The steeper dashed lines don't mean that spin-down electrons repel one another more strongly. In this Hubbard ring, an electron is repelled only by electrons of the *opposite* spin. Take the panels in order.

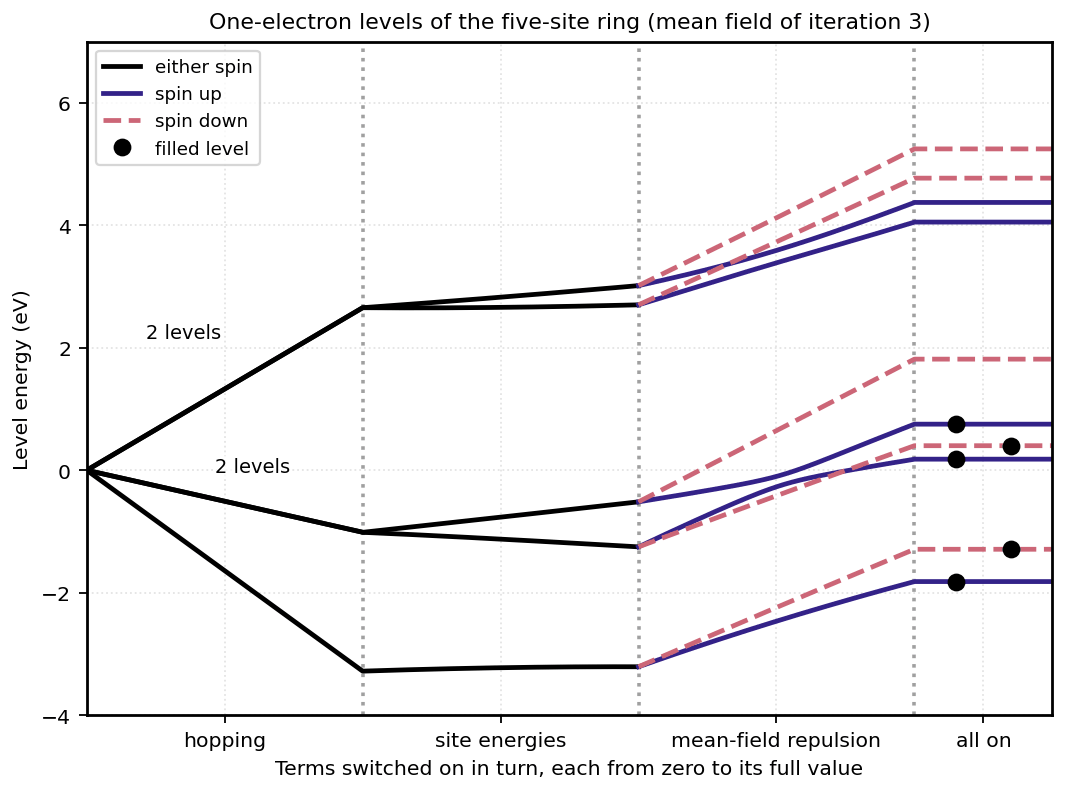

**Hopping:** the ring gives one single level and two pairs. Each pair is the same wave running clockwise or anticlockwise.

**Site energies:** the sites now differ, so the pairs split. Both spins still share every level.

**Mean-field repulsion:** only here do the spins part. Each spin-down level is shaped by the spin-up density, and vice versa. Individual rises vary, but their average over all five levels is simple:

$$\overline{\Delta E}_\downarrow = \frac{U N_\uparrow}{5}, \qquad \overline{\Delta E}_\uparrow = \frac{U N_\downarrow}{5}$$

$U$ is the repulsion on a doubly occupied site, $N$ the number of electrons of each spin.

**All on:** the dots supply $N$. From bottom to top, I read dashed rises of about 1.9, 1.65, 2.3, 2.1 and 2.25 eV, averaging 2.04 eV. Multiply by five and divide by the number of dots on blue lines: $U \approx 3.4$ eV. With the dots on dashed lines, that $U$ predicts an average blue rise of about 1.4 eV. Check it with a ruler.

This is iteration 3, before self-consistency. Individual levels will still shift, but these two averages won't, because the electron numbers are fixed.

Time and hardware: the calculation behind this took 0.18 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs.
